Fluorine yield of stepwise NF₃ dissociation in a stirred plasma source

Statement

NF₃ diluted in argon flows through a well-stirred plasma and loses its fluorine atoms one at a time by electron impact:

step 1: e⁻ + NF₃ → e⁻ + NF₂ + F, rate coefficient k₁
step 2: e⁻ + NF₂ → e⁻ + NF + F, rate coefficient k₂
step 3: e⁻ + NF → e⁻ + N + F, rate coefficient k₃

Let n_e be the electron density, V the plasma volume, Q the volume flow at the pressure and temperature of the source, and t = V/Q the residence time. For i = 1, 2, 3 define the dimensionless quantities

D_i = k_i n_e t,   a_i = D_i/(1 + D_i).   (1)

The yield Y is the number of F atoms that leave the source per NF₃ molecule fed. In the steady state, with constant volume flow and no recombination,

Y = a₁ + a₁a₂ + a₁a₂a₃.   (2)

The fractions of the fed nitrogen that leave as NF₃, NF₂, NF and N are, in this order,

f₀ = 1 − a₁,   f₁ = a₁(1 − a₂),   f₂ = a₁a₂(1 − a₃),   f₃ = a₁a₂a₃.   (3)

The yield rises monotonically from 0 to 3 as the product n_e t goes from zero to infinity. These results hold under premises P1 to P5.

Premises

P1. The source is perfectly stirred. Every density is uniform in V, and the outflow has the composition of the gas inside.

P2. The electron density and the electron energy distribution are uniform and constant in time. Each k_i, the average of cross section times electron speed over that distribution, is then a positive constant. Step i occurs at the rate k_i n_e n per unit volume, where n is the density of its reactant.

P3. Pressure and gas temperature are fixed, and the same volume flow Q, referred to these conditions, enters and leaves. The change of flow caused by the added particles is left out here and bounded in a later section.

P4. Steps 1 to 3 make up the whole chemistry of the nitrogen and fluorine species. There is no recombination in the gas or on the wall, no reaction between neutral species, no loss to the wall, and no attachment to or ionisation of these species. Argon is the carrier gas and supplies the electrons.

P5. The feed consists of argon and NF₃, and it delivers Φ molecules of NF₃ per unit time.

Derivation

Step A: particle balances. Write n₀, n₁, n₂ and n₃ for the densities of NF₃, NF₂, NF and N, so that the index counts the F atoms already lost. Write n_F for the density of F atoms and s for time. By P1 and P3 a species of density n leaves at the rate Qn. By P2 and P4 each step removes one reactant particle and creates one particle of the next species and one F atom. The numbers of particles in V therefore obey

V dn₀/ds = Φ − Qn₀ − Vk₁n_e n₀
V dn₁/ds = Vk₁n_e n₀ − Qn₁ − Vk₂n_e n₁
V dn₂/ds = Vk₂n_e n₁ − Qn₂ − Vk₃n_e n₂
V dn₃/ds = Vk₃n_e n₂ − Qn₃
V dn_F/ds = Vn_e(k₁n₀ + k₂n₁ + k₃n₂) − Qn_F.   (4)

These equations are linear with constant coefficients. In the order written, each involves its own density and earlier ones, so the coefficient matrix is triangular. After division by V its eigenvalues are the diagonal entries −(1 + D₁)/t, −(1 + D₂)/t, −(1 + D₃)/t, −1/t and −1/t. All are negative. Hence there is a single steady state, and every initial composition relaxes to it.

Step B: steady state. Set the derivatives to zero and divide by Q. With the feed density n_in = Φ/Q and Vk_i n_e/Q = D_i, the balances become

(1 + D₁)n₀ = n_in
(1 + D₂)n₁ = D₁n₀
(1 + D₃)n₂ = D₂n₁
n₃ = D₃n₂   (5)

and

n_F = D₁n₀ + D₂n₁ + D₃n₂.   (6)

Step C: solution of the chain. Definition (1) gives 1/(1 + D_i) = 1 − a_i and D_i(1 − a_i) = a_i. The first line of (5) then yields

n₀ = (1 − a₁)n_in,   D₁n₀ = a₁n_in.

The quantity D₁n₀ is the source term of the second line, which yields

n₁ = a₁(1 − a₂)n_in,   D₂n₁ = a₁a₂n_in.

The quantity D₂n₁ is in turn the source term of the third line, so

n₂ = a₁a₂(1 − a₃)n_in,   D₃n₂ = a₁a₂a₃n_in.

The fourth line gives n₃ = a₁a₂a₃n_in. The fraction of the fed nitrogen that leaves as species j is f_j = Qn_j/Φ = n_j/n_in, and this proves (3).

Step D: the yield. Fluorine atoms leave at the rate Qn_F, so Y = Qn_F/Φ = n_F/n_in. The three terms of (6) were found in step C. Their sum is

n_F = (a₁ + a₁a₂ + a₁a₂a₃)n_in,

which proves (2).

Step E: conservation of atoms. Adding the four fractions (3) cancels the products pairwise and leaves f₀ + f₁ + f₂ + f₃ = 1, so nitrogen is conserved. The fluorine still bound in the outflow, per molecule fed, is

3f₀ + 2f₁ + f₂ = 3 − a₁ − a₁a₂ − a₁a₂a₃ = 3 − Y.   (7)

Bound and free fluorine thus add up to the three atoms that entered with each molecule.

Meaning of the three terms

Follow one nitrogen atom from the moment it becomes part of the reactant of step i. Two random events compete: dissociation at the rate k_i n_e, and removal by the flow at the rate 1/t. The probability that neither has happened after a time s is exp[−(k_i n_e + 1/t)s]. The probability that dissociation comes first is therefore

∫₀^∞ k_i n_e exp[−(k_i n_e + 1/t)s] ds = k_i n_e/(k_i n_e + 1/t) = a_i.

In a stirred volume the removal rate does not depend on how long a particle has been inside, so the competition starts afresh after each step and the probabilities multiply. The probabilities of completing at least one, at least two and all three steps are

b₁ = a₁,   b₂ = a₁a₂,   b₃ = a₁a₂a₃.

Each completed step releases one atom. The mean number released is b₁ + b₂ + b₃, which is (2) again.

Consequences

Conversion and yield. The converted fraction of the NF₃ is X = 1 − f₀ = a₁. The number of F atoms per converted molecule is

Y/X = 1 + a₂ + a₂a₃.

This ratio lies between 1 and 3 and does not contain k₁. The conversion alone therefore does not fix the yield, and counting three atoms per converted molecule overestimates it.

Sensitivity. Differentiating (1) gives D_i da_i/dD_i = a_i(1 − a_i). The factor a_i occurs once in each b_j with j ≥ i. The sensitivities S_i = ∂Y/∂(ln k_i) are thus

S₁ = (1 − a₁)(b₁ + b₂ + b₃),   S₂ = (1 − a₂)(b₂ + b₃),   S₃ = (1 − a₃)b₃.   (8)

All three are positive. At fixed rate coefficients, a change of n_e t scales the three D_i by the same factor, so

S = dY/d ln(n_e t) = S₁ + S₂ + S₃ > 0.   (9)

The yield therefore rises monotonically with n_e t, and doubling the electron density has the same effect as doubling the residence time.

Weak dissociation. When all D_i are small, a_i = D_i − D_i² + …, and through second order

Y ≈ D₁ + D₁(D₂ − D₁).

The yield starts from zero as k₁n_e t. The coefficient k₃ first enters at third order.

Strong dissociation. Insert (3) into the left side of (7) and use a_i < 1 together with 1 − a_i < 1/D_i. For all positive D_i this gives

3 − Y < 3/D₁ + 2/D₂ + 1/D₃.   (10)

As n_e t grows, a_i and D_i(1 − a_i) tend to 1. The ratio of the two sides of (10) then tends to 1, and Y tends to 3. The weights 3, 2 and 1 are the numbers of F atoms that stay bound when a particle escapes before step 1, 2 or 3. By (10), a target yield Y* below 3 is exceeded whenever

n_e t ≥ (3/k₁ + 2/k₂ + 1/k₃)/(3 − Y*).   (11)

Bound on the effect of flow expansion

Let x be the mole fraction of NF₃ in the feed. Treat the gas as ideal and count its neutral particles. Each dissociation adds one particle, so a yield Y′ raises the outflow at fixed pressure and temperature to Q′ = Q(1 + xY′). Steps A to D can be repeated with Q′ in place of Q. At unchanged n_e and k_i, the yield Y′ is then the solution of (2) with

D_i replaced by D_i/(1 + xY′).   (12)

The right side of this equation for Y′ falls as Y′ rises, so the solution is unique and smaller than Y.

To bound the difference, collect the terms of (8) and (9) by b_j. The coefficient of b_j is the sum of 1 − a_i over i ≤ j. Since 1 − a ≤ −ln a, that sum is at most −ln b_j. The function −b ln b has its maximum 1/e at b = 1/e, where e is the base of natural logarithms. Hence S ≤ 3/e for every n_e t. The replacement (12) lowers ln(n_e t) by ln(1 + xY′), which is less than xY. It follows that

0 < (Y − Y′)/Y < 3x/e.   (13)

The relative error in the yield due to P3 thus vanishes in the dilute limit x → 0.

Electron density from the absorbed power

One further premise connects n_e with the absorbed power P. Each electron passes a constant mean power θ to the argon and the wall, and each dissociation takes a constant energy ε from the electrons. The k_i, θ and ε are taken to be independent of n_e. Dissociations occur at the total rate ΦY, one for each F atom released, so the energy balance is

P = θn_e V + εΦY.   (14)

By (9) the right side rises monotonically with n_e. It starts at zero and grows without limit, so each power gives one electron density.

Numerical illustration

A microwave discharge absorbs P = 1000 W in a tube of radius 1.5 cm and plasma length 20 cm, treated as a stirred volume V = 141 cm³. The pressure is p = 300 Pa. The total feed is Φ_tot = 5 × 10²⁰ particles per second, with an NF₃ mole fraction x = 0.02 in argon, so Φ = xΦ_tot = 1.00 × 10¹⁹ s⁻¹.

The following parameters are assumed, and the results belong to the model that they define:

gas temperature T = 1000 K
k₁ = 5 × 10⁻¹⁰ cm³/s
k₂ = 3 × 10⁻¹⁰ cm³/s
k₃ = 10⁻¹⁰ cm³/s
power loss per electron θ = 2 × 10⁻¹² W
energy per dissociation ε = 8 eV

With the Boltzmann constant k_B, the ideal gas law gives the total density p/(k_B T) = 2.17 × 10¹⁶ cm⁻³. The volume flow is Q = Φ_tot k_B T/p = 2.30 × 10⁴ cm³/s, and the residence time is t = 6.14 ms.

Solving (14) together with (1) and (2) gives n_e = 3.44 × 10¹² cm⁻³, so n_e t = 2.11 × 10¹⁰ s/cm³. The three steps then have

step 1: D₁ = 10.6, a₁ = 0.913, b₁ = 0.913
step 2: D₂ = 6.33, a₂ = 0.864, b₂ = 0.789
step 3: D₃ = 2.11, a₃ = 0.679, b₃ = 0.535

and the yield is

Y = b₁ + b₂ + b₃ = 2.24 F atoms per NF₃ molecule fed.

The source delivers ΦY = 2.24 × 10¹⁹ F atoms per second, which is 74.6% of the fluorine fed. Dissociation takes εΦY = 28.7 W of the absorbed power. By (3), the nitrogen leaves as 8.7% NF₃, 12.5% NF₂, 25.4% NF and 53.5% N. The conversion is X = 91.3%, and counting three atoms per converted molecule would give the larger figure 2.74.

Allowing for flow expansion by (12) at the same electron density gives Y′ = 2.21. This is 1.1% below Y, within the bound of 2.2% set by (13).

To reach a target yield Y* = 2.7 with the same rate coefficients, (2) requires n_e t = 6.68 × 10¹⁰ s/cm³, which is 3.16 times the operating value. The sufficient condition (11) gives the larger value 7.56 × 10¹⁰ s/cm³.

The yield climbs towards 3 as its three terms b₁, b₂ and b₃ rise one after another towards 1, while the estimate 3X, which counts three atoms per converted molecule, lies above it throughout. The curves follow from (2) as functions of n_e t, with k₁ = 5 × 10⁻¹⁰ cm³/s, k₂ = 3 × 10⁻¹⁰ cm³/s and k₃ = 10⁻¹⁰ cm³/s held fixed. At the operating point b₁ is already close to 1, so most of the gain needed to reach Y* = 2.7 must come from b₂ and b₃.

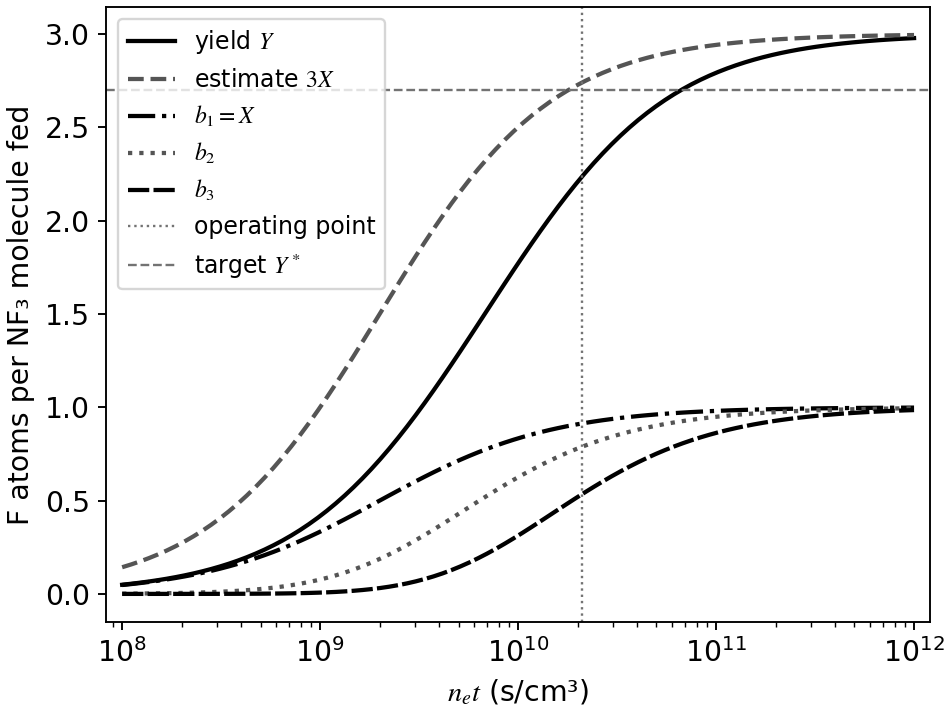

